# In-focus intensity dip of an unresolved multilayer phase defect

A bump that lifts every layer of a mirror by the same height changes the phase of the reflected light and leaves its amplitude alone. This guide derives the intensity that such a bump produces in a focused image. Cover the text below each **Predict** prompt until you have an answer.

## Premises and conventions

1. The light is monochromatic, scalar and fully coherent, with vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$. It arrives as a plane wave of unit amplitude at angle $\theta$ from the mask normal.
2. The $z$ axis points out of the mask into vacuum. The undisturbed multilayer has the complex reflection coefficient $\rho\neq 0$, referred to the plane $z=0$.
3. The defect is conformal and flat-topped: within a footprint $D$ the whole stack is displaced by $h$ along $z$, and the sides of the bump occupy no area.
4. The mask is thin in the optical sense: at each point of the plane $z=0$ the reflected field is that of a laterally infinite stack with the local displacement.
5. The imaging system is linear and shift-invariant. Its pupil function $P(\mathbf f)$ depends on the in-plane spatial frequency $\mathbf f$, measured from that of the specular beam. In focus and without aberrations $P$ is real. It is also even, $P(-\mathbf f)=P(\mathbf f)$, and normalised to $P(0)=1$.
6. Image coordinates are referred back to the mask, so the magnification does not appear. $I_0$ is the image intensity of a defect-free clear field.

## Step 1: from height to phase

**Predict:** does the phase depend on the refractive indices inside the stack?

Let $k_z=2\pi\cos\theta/\lambda$, and let $\mathbf k_\parallel$ be the in-plane wave vector. Above the undisturbed mirror the incident and reflected waves are

$$e^{i\mathbf k_\parallel\cdot\mathbf r-ik_z z},\qquad \rho\,e^{i\mathbf k_\parallel\cdot\mathbf r+ik_z z}.$$

For the displaced stack, use the height $z'=z-h$ measured from its own surface. The incident wave becomes

$$e^{-ik_z h}\,e^{i\mathbf k_\parallel\cdot\mathbf r-ik_z z'}.$$

In the primed coordinate the stack is identical to the undisturbed one, so it reflects with the same $\rho$:

$$\rho\,e^{-ik_z h}\,e^{i\mathbf k_\parallel\cdot\mathbf r+ik_z z'}
=\rho\,e^{-2ik_z h}\,e^{i\mathbf k_\parallel\cdot\mathbf r+ik_z z}.$$

The bump therefore multiplies the reflected field by $e^{-i\phi}$, with

$$\boxed{\phi=2k_zh=\frac{4\pi h\cos\theta}{\lambda}}$$

The answer to the prompt is no. The displacement changes the length of the vacuum path above the stack, and everything inside the stack is contained in the unchanged $\rho$.

## Step 2: from mask field to image field

Drop the common carrier $e^{i\mathbf k_\parallel\cdot\mathbf r}$, which premise 5 has absorbed into the origin of $\mathbf f$. Let $\chi_D(\mathbf r)$ equal 1 inside the footprint and 0 outside. The mask field is

$$U(\mathbf r)=\rho\left[1+(e^{-i\phi}-1)\chi_D(\mathbf r)\right].$$

**Predict:** what does the imaging system do to each of the two terms?

The uniform term contains the single frequency $\mathbf f=0$. It passes with factor $P(0)=1$ and contributes $\rho$. The second term is convolved with the coherent point response

$$K(\mathbf r)=\int P(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f .$$

At an image point $\mathbf x$ define

$$a=\int_D K(\mathbf x-\mathbf r)\,d^2r .$$

Since a uniform field of unit amplitude yields unit image amplitude, $a$ is the fraction of the clear-field amplitude that the footprint supplies. By linearity,

$$E=\rho\left[1+a(e^{-i\phi}-1)\right]=\rho\left[(1-a)+a\,e^{-i\phi}\right].$$

**Predict:** is $a$ real or complex in focus?

Take the complex conjugate of $K$ and replace $\mathbf f$ by $-\mathbf f$ in the integral. Because $P$ is real and even, the result is $K$ again. Hence $K$ is real, and so is $a$.

## Step 3: from field to intensity

The image is a sum of two amplitudes, $1-a$ and $a$, with relative phase $\phi$.

**Predict:** write down the squared modulus before reading on.

With $I_0=|\rho|^2$,

$$\frac{I}{I_0}=\left[(1-a)+a e^{-i\phi}\right]\left[(1-a)+a e^{i\phi}\right]
=(1-a)^2+a^2+2a(1-a)\cos\phi .$$

Since $(1-a)^2+a^2=1-2a(1-a)$, this becomes

$$\boxed{\frac{I}{I_0}=1-2a(1-a)(1-\cos\phi)}$$

The reflection coefficient has cancelled. With $1-\cos\phi=2\sin^2(\phi/2)$, the relative dip is

$$\Delta=1-\frac{I}{I_0}=4a(1-a)\sin^2\frac{\phi}{2}.$$

## Step 4: question the result

**Predict:** does a pit of depth $h$ print differently from a bump of height $h$?

A pit replaces $\phi$ by $-\phi$. The cosine is even, so under the premises the two intensities are equal.

**Predict:** which premise would have to change to tell them apart?

Let the pupil acquire a phase, as defocus gives it, so that $a=a_r+ia_i$. Expanding the squared modulus of $1+a(e^{-i\phi}-1)$ gives

$$\frac{I}{I_0}=1-2\left(a_r-a_r^2-a_i^2\right)(1-\cos\phi)+2a_i\sin\phi .$$

The last term is odd in $\phi$, so it changes sign between bump and pit. It vanishes for $a_i=0$, which recovers the boxed result.

**Predict:** at fixed $\phi$, which fraction $a$ between 0 and 1 gives the deepest dip?

The product $a(1-a)=\tfrac14-(a-\tfrac12)^2$ is largest at $a=\tfrac12$. There $\Delta=\sin^2(\phi/2)$, which reaches 1 at $\phi=\pi$: two equal amplitudes of opposite sign cancel.

For $\phi\to0$, $1-\cos\phi\to\phi^2/2$, so $\Delta\to a(1-a)\phi^2$. At fixed $a$ and $\theta$, the dip of a shallow defect thus grows as the square of its height.

## Step 5: the fraction for a round defect

Take a circular pupil, $P=1$ for $|\mathbf f|<f_m$ and $P=0$ outside, with $f_m=\mathrm{NA}_m/\lambda$. Here $\mathrm{NA}_m$ is the numerical aperture on the mask side. The angular integral in $K$ gives $2\pi J_0$, and $\frac{d}{dv}[vJ_1(v)]=vJ_0(v)$ then gives

$$K(r)=2\pi\int_0^{f_m} f\,J_0(2\pi f r)\,df=\frac{f_m J_1(2\pi f_m r)}{r}.$$

**Predict:** integrate this over a disc of radius $R$ to find $a$ at the centre of the defect image.

The area element is $2\pi r\,dr$, and $J_0'=-J_1$ with $J_0(0)=1$. Therefore

$$a=2\pi f_m\int_0^R J_1(2\pi f_m r)\,dr=1-J_0(q),\qquad q=\frac{2\pi\,\mathrm{NA}_m R}{\lambda}.$$

The shortest grating period whose first orders reach the edge of this pupil is $\lambda/\mathrm{NA}_m$. Call the defect unresolved if its diameter is less than half that period:

$$2R<\frac{\lambda}{2\,\mathrm{NA}_m}\quad\Longleftrightarrow\quad q<\frac{\pi}{2}.$$

In the integral representation

$$J_0(q)=\frac1\pi\int_0^\pi\cos(q\sin t)\,dt$$

the argument of the cosine then lies between 0 and $\pi/2$. Hence $0<J_0(q)<1$ for $0<q<\pi/2$, and so $0<a<1$. The centre of the defect image is therefore darker than the clear field unless $\phi$ is a multiple of $2\pi$.

## Numerical illustration: a Mo/Be blank

A Mo/Be multilayer blank is illuminated at $\lambda=$ 11.3 nm. The model assumes an incidence angle $\theta=$ 6°, a mask-side aperture $\mathrm{NA}_m=$ 0.08, and a round conformal bump of height $h=$ 1 nm and radius $R=$ 20 nm. The optical constants of Mo and Be are not needed, because $\rho$ cancels.

**Predict:** is this defect unresolved, and is its phase more or less than half a turn?

Its diameter is 40 nm, below the limit $\lambda/(2\,\mathrm{NA}_m)=$ 70.6 nm, so it is unresolved. The remaining steps are:

| Quantity | Formula | Value |
|---|---|---|
| Phase | $\phi=4\pi h\cos\theta/\lambda$ | 1.11 rad |
| Scaled radius | $q=2\pi\,\mathrm{NA}_mR/\lambda$ | 0.890 |
| Amplitude fraction | $a=1-J_0(q)$ | 0.188 |
| Relative intensity | $I/I_0=1-2a(1-a)(1-\cos\phi)$ | 0.831 |

The phase is less than $\pi$, or half a turn. At the centre of the focused defect image the model intensity lies 16.9 % below the clear field.

The minimum lies at the same bump height, $h=\lambda/(4\cos\theta)=$ 2.84 nm, for all three defect radii, because $\phi=\pi$ there whatever the radius. The curves show $I/I_0$ at the centre of the focused defect image against $h$, with $\lambda=$ 11.3 nm, $\theta=$ 6° and $\mathrm{NA}_m=$ 0.08 held fixed. Among these unresolved defects, a larger radius gives a deeper dip, and each curve returns to the clear-field level at $\phi=2\pi$.

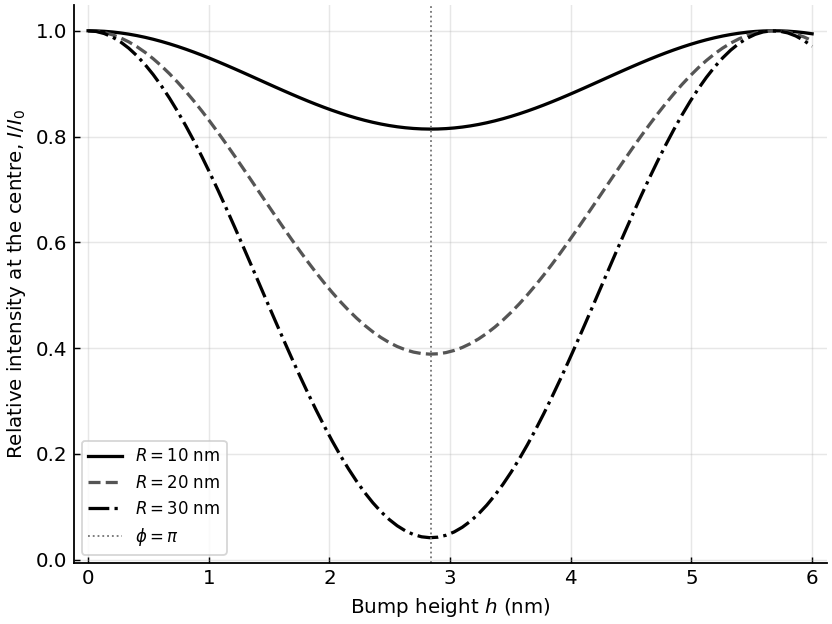

